# Q-model surfaces: the variance parameter is not half the Stokes shift

## Setup and conventions

**Model.** A semiconductor nanocrystal holds a hole and an electron.

- State 1: the electron sits in a surface trap.
- State 2: the electron has moved into the delocalised exciton.
- Bath coordinate $q$: the reaction field along the transfer dipole, measured from its equilibrium value in state 1.

Both states are harmonic in $q$, with different positive force constants:

$$E_i(q)=F_{0i}+\tfrac12\kappa_i(q-q_i)^2,\qquad \Delta\kappa=\kappa_2-\kappa_1\neq0,\qquad d=q_2-q_1\neq0 .$$

**Conventions.**

- Gap: $X=E_2-E_1$. Transfer occurs at $X=0$.
- $\Delta F_0=F_{02}-F_{01}$ is the difference of the minima.
- $F_i(X)$ is the lower of the values of $E_i$ at the two $q$ that give the gap $X$.
- $\alpha_i=\kappa_i/\Delta\kappa$, hence $\alpha_2=\alpha_1+1$. Both have the same sign.
- $X_i=X(q_i)$, and the Stokes shift is $S=X_1-X_2$.

**Surfaces** (derived below):

$$F_i(X)=F_{0i}+\left(\sqrt{|\alpha_i||X-X_0|}-|\alpha_i|\sqrt{\lambda_i}\right)^2,$$

$$\alpha_1^3\lambda_1=\alpha_2^3\lambda_2,\qquad X_0=\Delta F_0-\lambda_1\frac{\alpha_1^2}{\alpha_2}.$$

**Polarisability.** Let $a$ be the polarisability volume of state 2 minus that of state 1. It adds $-\tfrac12(4\pi\varepsilon_0a)q^2$ to the gap, so $\Delta\kappa=-4\pi\varepsilon_0a$. For a sphere of radius $r$ write $\kappa_1=4\pi\varepsilon_0r^3/f$, where $f$ is the bath response factor in state 1. Then

$$\alpha_1=-\frac{r^3}{fa},\qquad \kappa_2>0\ \text{ requires }\ fa<r^3 .$$

**Assumed parameters:** $a$ = 10⁴ Å³, $r$ = 2.5 nm, $f$ = 0.5, $S$ = 0.33 eV, $\Delta F_0=0$. The temperature is 300 K. These give $\alpha_1$ = −3.125 and $\alpha_2$ = −2.125.

**Task:** find the barrier $\Delta F^\ddagger=F_1(0)-F_{01}$.

## Wrong attempt

**This attempt is wrong; its answer must not be used.**

1. Half the Stokes shift is the reorganisation energy, so $\lambda_1=S/2$ = 165 meV.
2. With $\Delta F_0=0$, $X_0=-\lambda_1\alpha_1^2/\alpha_2$ = 758 meV.
3. Insert $X=0$ in $F_1$:

$$\Delta F^\ddagger=\lambda_1\alpha_1^2\left(\sqrt{\alpha_1/\alpha_2}-1\right)^2 .$$

Wrong answer: $\Delta F^\ddagger$ = 72.9 meV.

## Symptom

Read the Stokes shift back from the surfaces just built. The bracket in $F_i$ vanishes at $X_i=X_0+\alpha_i\lambda_i$.

- The constraint gives $\lambda_2=\lambda_1(\alpha_1/\alpha_2)^3$ = 525 meV.
- The minima lie at $X_1$ = 243 meV and $X_2$ = −357 meV.
- Their separation is 599 meV, but the input was 330 meV.

The surfaces contradict the datum they were built from.

Setting both $\lambda_1$ and $\lambda_2$ to $S/2$ is no cure. The constraint would then demand $\alpha_1^3=\alpha_2^3$, which no real $\alpha_1$ satisfies when $\alpha_2=\alpha_1+1$.

## Faulty line

Line 1: $\lambda_1=S/2$.

The parameter $\lambda_1$ measures gap fluctuations about one minimum. The shift $S$ compares the gap at two minima. With $\Delta\kappa\neq0$ the slope $dX/dq$ changes between them, and the two measures separate.

## Mended derivation

**Step 1: complete the square in the gap.**

$$X(q)=X_0+\tfrac12\Delta\kappa\,(q-q_0)^2,\qquad q_0=\frac{\kappa_2q_2-\kappa_1q_1}{\Delta\kappa},$$

$$X_0=\Delta F_0-\frac{\kappa_1\kappa_2d^2}{2\Delta\kappa}.$$

The gap is bounded on one side: $X\ge X_0$ for $\Delta\kappa>0$, and $X\le X_0$ for $\Delta\kappa<0$. The nanocrystal model has the upper bound.

**Step 2: locate the minima relative to $q_0$.**

$$q_1-q_0=-\frac{\kappa_2d}{\Delta\kappa},\qquad q_2-q_0=-\frac{\kappa_1d}{\Delta\kappa}.$$

Both minima lie on the same side of $q_0$. The root $q$ on that side therefore gives the lower energy in both states.

**Step 3: eliminate $q$.** On that side $|q-q_0|=\sqrt{2|X-X_0|/|\Delta\kappa|}$, and

$$E_i=F_{0i}+\tfrac12\kappa_i\left(|q-q_0|-|q_i-q_0|\right)^2 .$$

This is the stated surface if $\alpha_i^2\lambda_i=\tfrac12\kappa_i(q_i-q_0)^2$, that is,

$$\lambda_1=\frac{\kappa_2^2d^2}{2\kappa_1},\qquad \lambda_2=\frac{\kappa_1^2d^2}{2\kappa_2}.$$

Both $\alpha_1^3\lambda_1$ and $\alpha_2^3\lambda_2$ equal $\kappa_1^2\kappa_2^2d^2/(2\Delta\kappa^3)$. Also $\lambda_1\alpha_1^2/\alpha_2=\kappa_1\kappa_2d^2/(2\Delta\kappa)$, which reproduces $X_0$. Since both surfaces are evaluated at the same $q$, $F_2(X)-F_1(X)=X$.

**Step 4: identify $\lambda_i$.** In state $i$ the displacement $q-q_i$ is Gaussian with variance $k_BT/\kappa_i$. The linear and quadratic parts of the gap give

$$\frac{\langle(\delta X)^2\rangle_i}{2k_BT}=\lambda_i+\frac{k_BT}{4\alpha_i^2}.$$

So $\lambda_i$ is the low-temperature limit of the reduced variance. It also fixes the curvature at the minimum, $F_i''(X_i)=1/(2\lambda_i)$.

**Step 5: find the Stokes shift.** At the minima $X_1=\Delta F_0+\tfrac12\kappa_2d^2$ and $X_2=\Delta F_0-\tfrac12\kappa_1d^2$. Hence

$$\frac S2=\frac{(\kappa_1+\kappa_2)d^2}{4}=\lambda_1\,\frac{\alpha_1(\alpha_1+\tfrac12)}{\alpha_2^2}.$$

The line that replaces the faulty one is

$$\boxed{\lambda_1=\frac S2\,\frac{\alpha_2^2}{\alpha_1(\alpha_1+\tfrac12)}}$$

For $\kappa_2<\kappa_1$,

$$\lambda_1<\tfrac12\kappa_2d^2<\tfrac S2<\tfrac12\kappa_1d^2<\lambda_2 ,$$

so half the Stokes shift overstates $\lambda_1$ and understates $\lambda_2$.

**Step 6: take the limits.**

- Far wing, $|X-X_0|\to\infty$ on the allowed side: $F_i/|X-X_0|\to|\alpha_i|$. The surface grows linearly there.
- $|\alpha_1|\to\infty$ at fixed $\lambda_1$ and fixed $X-X_i$: $\lambda_2\to\lambda_1$, $S/2\to\lambda_1$ and

$$F_i\to F_{0i}+\frac{(X-X_i)^2}{4\lambda_1}.$$

These are the Marcus parabolas. The identification $\lambda_1=S/2$ belongs to this limit.

As $a$ grows, $\lambda_1$ falls ever further below half the Stokes shift and $\lambda_2$ rises ever further above it, while towards small $a$ both merge with $S/2$. The two parameters are plotted against $a$ for the nanocrystal model, with $S$ = 0.33 eV, $r$ = 2.5 nm and $f$ = 0.5 held fixed. The vertical line marks the assumed $a$ = 10⁴ Å³.

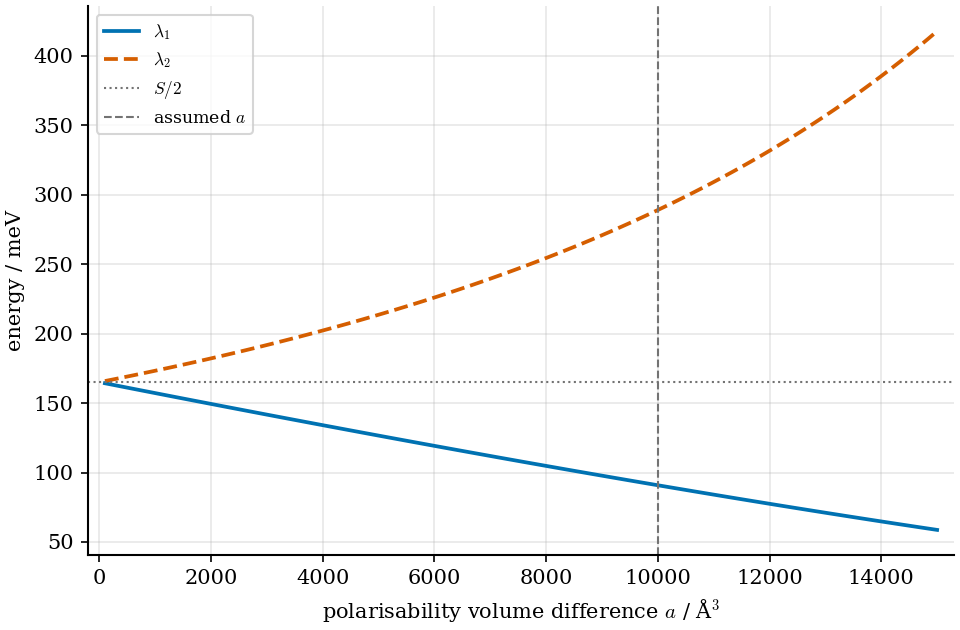

## Size of the error in the nanocrystal model

| Quantity | Wrong | Mended |
|---|---|---|
| $\lambda_1$ / meV | 165 | 90.8 |
| $\lambda_2$ / meV | 525 | 289 |
| $X_0$ / meV | 758 | 417 |
| $X_1-X_2$ / meV | 599 | 330 |
| $\Delta F^\ddagger$ / meV | 72.9 | 40.1 |

The mended surfaces return the input Stokes shift. Since $X_0>0$, the crossing $X=0$ lies in the allowed range.

**Check without the $X$ surfaces.** For $\Delta F_0=0$ the lower crossing lies between the minima, where $\sqrt{\kappa_1}|q-q_1|=\sqrt{\kappa_2}|q-q_2|$. With $k=\kappa_2/\kappa_1=\alpha_2/\alpha_1$ and $d^2=2S/(\kappa_1+\kappa_2)$,

$$\Delta F^\ddagger=\frac{S\,k}{(1+k)(1+\sqrt k)^2},$$

which gives 40.1 meV, as in the table.

**Error.** At $\Delta F_0=0$ the barrier is proportional to $\lambda_1$ at fixed $\alpha_1$. The slip therefore multiplies both by the same factor, 1.82. The barrier comes out too high by 32.8 meV, and the Boltzmann factor $e^{-\Delta F^\ddagger/k_BT}$ too small by a factor of 3.55.